\section*{Plasma guiding and transmission in a curved magnetic filter}

\subsection*{Problem}

A copper arc sends plasma into an open coil filter. The coil is bent into an arc of radius $R$ and has inner radius $a$ and axial length $L$. Find (a) how the potential varies along a magnetic field line, (b) the electric field that leads the ions round the bend, (c) the density in the filter, (d) the transmitted fraction of the ion flow and (e) its value for a model filter with Bohm diffusion.

\subsection*{Premises and conventions}

The coordinate $s$ runs along the bent axis from the inlet, $s=0$, to the outlet, $s=L$. The distance from this axis is $r$, the azimuth about it is $\theta$, and the distance from the axis of curvature is $\rho=R+r\cos\theta$. The elementary charge is $e>0$, and $\phi$ is the electrostatic potential.

\begin{enumerate}
\item The field $\mathbf B$ points along $+s$ and has uniform strength $B$. Its lines are the curves of constant $r$ and $\theta$. The filter is slender, $a\ll R$, and results are kept to leading order in $a/R$.
\item The gyroradii, defined by
\begin{equation}
r_{ce}=\frac{\sqrt{m_e kT_e}}{eB},\qquad r_{ci}=\frac{Mv}{ZeB},
\label{eq:gyro}
\end{equation}
satisfy $r_{ce}\ll a\ll r_{ci}$. Here $M$, $Ze$ and $v$ are the mass, charge and speed of the ions.
\item The electrons form a fluid with scalar pressure $p_e=nkT_e$ and uniform $T_e$. Their inertia and their friction along $\mathbf B$ are left out.
\item The ions enter along the axis with one charge state $Z$ and one kinetic energy $W=Mv^2/2$. The speed $v$ is treated as constant, and part (d) gives the condition for this.
\item The plasma is quasi-neutral, $n=Zn_i$, and steady, with neither ionisation nor recombination in the filter.
\item Relative to the guided stream, ions cross the field with flux $-D_\perp\nabla_\perp n_i$, where $D_\perp$ is uniform. This closure includes the coupling of the ions to the electrons.
\item Plasma that reaches $r=a$ strikes a turn of the coil or leaves between two turns, and does not return. This is expressed by $n=0$ at $r=a$.
\end{enumerate}

\subsection*{(a) Potential along a field line \hfill [4 marks]}

The electric force per volume on the electrons along $\mathbf B$ is $-enE_\parallel=en\,\partial\phi/\partial s$. The magnetic force has no component along $\mathbf B$. With inertia and friction left out, the electric force balances the pressure gradient:
\begin{equation}
0=en\frac{\partial\phi}{\partial s}-kT_e\frac{\partial n}{\partial s}.
\label{eq:balance}
\end{equation}
Division by $en$ gives
\begin{equation}
\frac{\partial}{\partial s}\left[\phi-\frac{kT_e}{e}\ln\frac{n}{n_*}\right]=0,
\end{equation}
where $n_*$ is a fixed reference density that makes the argument of the logarithm a pure number. Therefore
\begin{equation}
\phi(r,\theta,s)=C(r,\theta)+\frac{kT_e}{e}\ln\frac{n(r,\theta,s)}{n_*}.
\label{eq:boltz}
\end{equation}
The quantity $C$ is constant along each line but may differ from one line to the next. Equation \eqref{eq:balance} thus leaves room for a potential difference across the filter.

The electron flow velocity along $\mathbf B$ does not appear in \eqref{eq:balance}. It is therefore free to take the value that electron continuity requires, including the divergence of the electron drifts across $\mathbf B$. The currents that belong to these drifts are taken to close along $\mathbf B$ and through the boundaries.

\subsection*{(b) The field that guides the ions \hfill [4 marks]}

Because $r_{ci}\gg a$, a gyration circle of an ion with transverse speed $v$ does not fit into the filter. An ion moving along the bent axis has $\mathbf v\parallel\mathbf B$, so that $\mathbf v\times\mathbf B=0$. The centripetal force must then be electric.

Let $E_g$ be the field component towards the axis of curvature. Motion at speed $v$ on a circle of radius $R$ requires
\begin{equation}
ZeE_g=\frac{Mv^2}{R}=\frac{2W}{R},
\end{equation}
and hence
\begin{equation}
\boxed{E_g=\frac{2W}{ZeR}}
\label{eq:guide}
\end{equation}

The field points from high to low potential, so the outer side of the bend is positive with respect to the inner side. For ions with the same $W$ on neighbouring circles of radius $\rho$, the required field is $d\phi/d\rho=2W/(Ze\rho)$. The potential difference across the filter is then
\begin{equation}
\Delta\phi_\perp=\frac{2W}{Ze}\ln\frac{R+a}{R-a}
\simeq\frac{4Wa}{ZeR},
\label{eq:across}
\end{equation}
where the last form is the leading order in $a/R$.

Without any transverse force, an ion that starts on the axis moves along the tangent. It reaches $\rho=R+a$ after the path
\begin{equation}
\ell_0=\sqrt{(R+a)^2-R^2}=\sqrt{2Ra+a^2}.
\label{eq:straight}
\end{equation}

\subsection*{(c) Density in the filter \hfill [7 marks]}

The ion flux is $n_iv$ along $s$ and $-D_\perp\nabla_\perp n_i$ across it. In the bent coordinates the volume element carries the factor $\rho/R=1+(r/R)\cos\theta$, which is 1 to leading order in $a/R$. Setting the divergence of the flux to zero and multiplying by $Z$ gives
\begin{equation}
v\frac{\partial n}{\partial s}
=D_\perp\left(\frac{\partial^2n}{\partial r^2}+\frac1r\frac{\partial n}{\partial r}\right)
\label{eq:pde}
\end{equation}
for an inlet density that does not depend on $\theta$.

Insert $n=f(r)g(s)$ and divide by $D_\perp fg$:
\begin{equation}
\frac{v}{D_\perp}\frac{g'}{g}=\frac{f''+f'/r}{f}=-\kappa^2.
\end{equation}
The left side depends on $s$ alone and the middle on $r$ alone, so both equal a constant. A zero or positive constant would make the solution regular at $r=0$ either uniform or a modified Bessel function $I_0$, and neither vanishes at $r=a$. The constant is therefore negative, and the regular solution is $f=J_0(\kappa r)$. The boundary condition $J_0(\kappa a)=0$ selects $\kappa=x_k/a$, where $x_1<x_2<\dots$ are the positive zeros of $J_0$. The first is $x_1=$ 2.405, with $x_1^2=$ 5.78.

The equation for $g$ now gives an exponential, and the general solution is
\begin{equation}
n(r,s)=\sum_{k=1}^{\infty}A_kJ_0\!\left(\frac{x_kr}{a}\right)
\exp\!\left(-\frac{x_k^2D_\perp s}{a^2v}\right).
\label{eq:modes}
\end{equation}
The modes with $k\ge2$ change sign inside $r<a$, so none of them can be a density by itself. They also decay faster than the first. The lowest mode alone is
\begin{equation}
n=n_0J_0\!\left(\frac{x_1r}{a}\right)e^{-s/\ell},
\qquad \ell=\frac{a^2v}{x_1^2D_\perp}.
\label{eq:lowest}
\end{equation}

\paragraph{The guiding field persists.} Insert \eqref{eq:lowest} into \eqref{eq:boltz}:
\begin{equation}
\phi=C(r,\theta)+\frac{kT_e}{e}\ln\frac{n_0J_0(x_1r/a)}{n_*}-\frac{kT_e}{e}\frac{s}{\ell}.
\label{eq:sep}
\end{equation}
The first two terms do not depend on $s$, and the third does not depend on $r$ or $\theta$. The transverse field is therefore the same at every $s$. If $C$ is such that \eqref{eq:guide} holds at the inlet, it holds along the whole bend.

\subsection*{(d) Transmission \hfill [7 marks]}

The ion flow through a cross-section is
\begin{equation}
N(s)=\frac{2\pi v}{Z}\int_0^a n(r,s)\,r\,dr.
\end{equation}
From $\frac{d}{dt}[tJ_1(t)]=tJ_0(t)$ it follows that
\begin{equation}
\int_0^aJ_0\!\left(\frac{x_kr}{a}\right)r\,dr=\frac{a^2J_1(x_k)}{x_k}.
\label{eq:int1}
\end{equation}

\paragraph{Inlet profile in the lowest mode.} The radial integral is the same at inlet and outlet and cancels from $N(L)/N(0)$. Hence
\begin{equation}
\boxed{\mathcal T=\exp\!\left(-\frac{x_1^2D_\perp L}{a^2v}\right)}
\label{eq:T}
\end{equation}

\paragraph{Check by the loss at the boundary.} Since $J_0'=-J_1$, the flux leaving through $r=a$, integrated over the length, is
\begin{equation}
\int_0^L2\pi a\,\frac{D_\perp}{Z}\,\frac{n_0x_1J_1(x_1)}{a}\,e^{-s/\ell}\,ds
=\frac{2\pi a^2vn_0J_1(x_1)}{Zx_1}\,(1-\mathcal T).
\end{equation}
By \eqref{eq:int1} the right side is $N(0)-N(L)$, as conservation of ions demands.

\paragraph{Uniform inlet profile.} For $n(r,0)=n_0$ the coefficients follow from the orthogonality of the modes with weight $r$ and from the norm
\begin{equation}
\int_0^aJ_0^2\!\left(\frac{x_kr}{a}\right)r\,dr=\frac{a^2}{2}J_1^2(x_k).
\end{equation}
With \eqref{eq:int1} this gives $A_k=2n_0/[x_kJ_1(x_k)]$. Dividing $N(L)$ by $N(0)=\pi a^2vn_0/Z$ yields
\begin{equation}
\mathcal T_u=\sum_{k=1}^{\infty}\frac{4}{x_k^2}e^{-x_k^2\tau},
\qquad \tau=\frac{D_\perp L}{a^2v}.
\label{eq:Tu}
\end{equation}
The modes are complete, so Parseval's theorem for the uniform profile gives $\sum_k4/x_k^2=1$. For $k\ge2$ each exponential is at most $e^{-x_2^2\tau}$. The transmission is therefore enclosed by
\begin{equation}
\frac{4}{x_1^2}\mathcal T<\mathcal T_u\le
\frac{4}{x_1^2}\mathcal T+\left(1-\frac{4}{x_1^2}\right)e^{-x_2^2\tau}.
\label{eq:bounds}
\end{equation}

\paragraph{Bohm diffusion.} The Bohm form of the coefficient is taken as a premise:
\begin{equation}
D_\perp=\frac{kT_e}{16eB}.
\label{eq:bohm}
\end{equation}
Equation \eqref{eq:T} becomes
\begin{equation}
\ln\frac1{\mathcal T}=\frac{x_1^2\,kT_eL}{16\,eBa^2v}.
\label{eq:TB}
\end{equation}
At fixed geometry, electron temperature and ion speed, the logarithmic loss falls as $1/B$. Substituting $1/(eB)=Zr_{ci}/(Mv)$ and $Mv^2=2W$ gives the equivalent form
\begin{equation}
\ln\frac1{\mathcal T}=\frac{x_1^2}{32}\,\frac{ZkT_e}{W}\,\frac{L}{a}\,\frac{r_{ci}}{a}.
\label{eq:scaled}
\end{equation}
Since $r_{ci}/a\gg1$ by premise, small losses require $W/(ZkT_e)$ to be large against $(x_1^2/32)(L/a)(r_{ci}/a)$.

\paragraph{Condition for constant speed.} By \eqref{eq:sep} the potential falls between inlet and outlet by $(kT_e/e)L/\ell$. Since $L/\ell=\ln(1/\mathcal T)$, an ion gains the energy
\begin{equation}
\Delta W=ZkT_e\ln\frac1{\mathcal T}.
\label{eq:gain}
\end{equation}
Treating $v$ as constant requires $\Delta W\ll W$.

\subsection*{(e) Numerical illustration \hfill [6 marks]}

The atomic mass of copper is 63.55 amu. The other data are assumed parameters of a model filter: $W=$ 60 eV, $Z=$ 2, $kT_e=$ 2 eV, $B=$ 0.01 T, $a=$ 5 cm and $R=$ 30 cm. The bend is assumed to be a quarter turn, so that $L=\pi R/2=$ 47.1 cm.

\paragraph{Ordering of lengths.} The ion speed is $v=\sqrt{2W/M}=$ 13.5 km/s. Equation \eqref{eq:gyro} gives $r_{ce}=$ 0.337 mm and $r_{ci}=$ 44.5 cm. Thus $r_{ce}$ is less than a hundredth of $a$, and $r_{ci}$ is more than eight times $a$.

\paragraph{Guiding field.} Equation \eqref{eq:guide} gives $E_g=$ 200 V/m, and the leading-order form of \eqref{eq:across} gives a potential difference of 20.0 V across the filter. Without a transverse force the ion would reach the outer boundary after $\ell_0=$ 18.0 cm by \eqref{eq:straight}, which is shorter than $L$.

\paragraph{Transmission.} The Bohm coefficient \eqref{eq:bohm} is $D_\perp=$ 12.5 m$^2$/s. The exponent is
\begin{equation}
\frac{x_1^2D_\perp L}{a^2v}=\text{1.01},
\end{equation}
and the lowest-mode transmission is
\begin{equation}
\boxed{\mathcal T=\text{0.364}}
\end{equation}
For a uniform inlet profile, \eqref{eq:bounds} places $\mathcal T_u$ between 0.2520 and 0.2535.

\paragraph{Constant speed.} Equation \eqref{eq:gain} gives $\Delta W=$ 4.04 eV, which is less than a tenth of $W$.

The transmitted fraction rises with $B$ for both inlet profiles, and the uniform profile always transmits less than the lowest mode. The curves show \eqref{eq:T} and the first two terms of \eqref{eq:Tu} with Bohm diffusion, for the quarter turn with $W=$ 60 eV, $Z=$ 2, $kT_e=$ 2 eV, $a=$ 5 cm and $R=$ 30 cm held fixed.

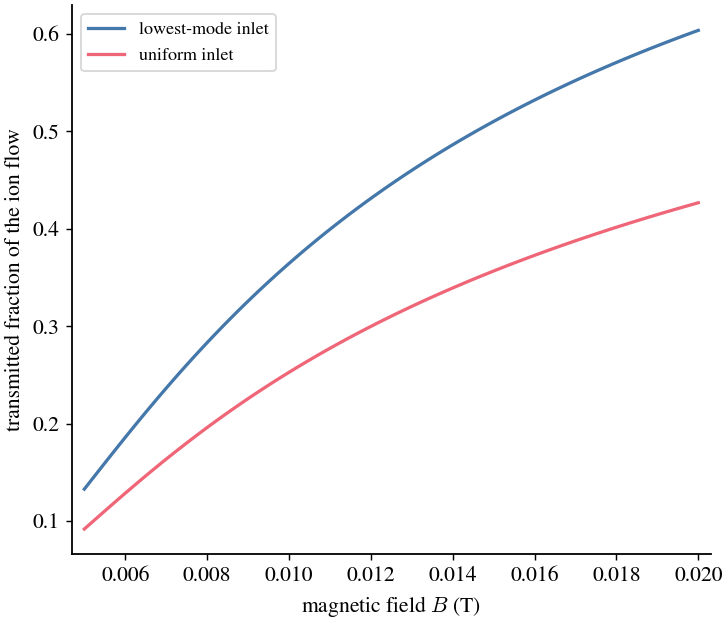

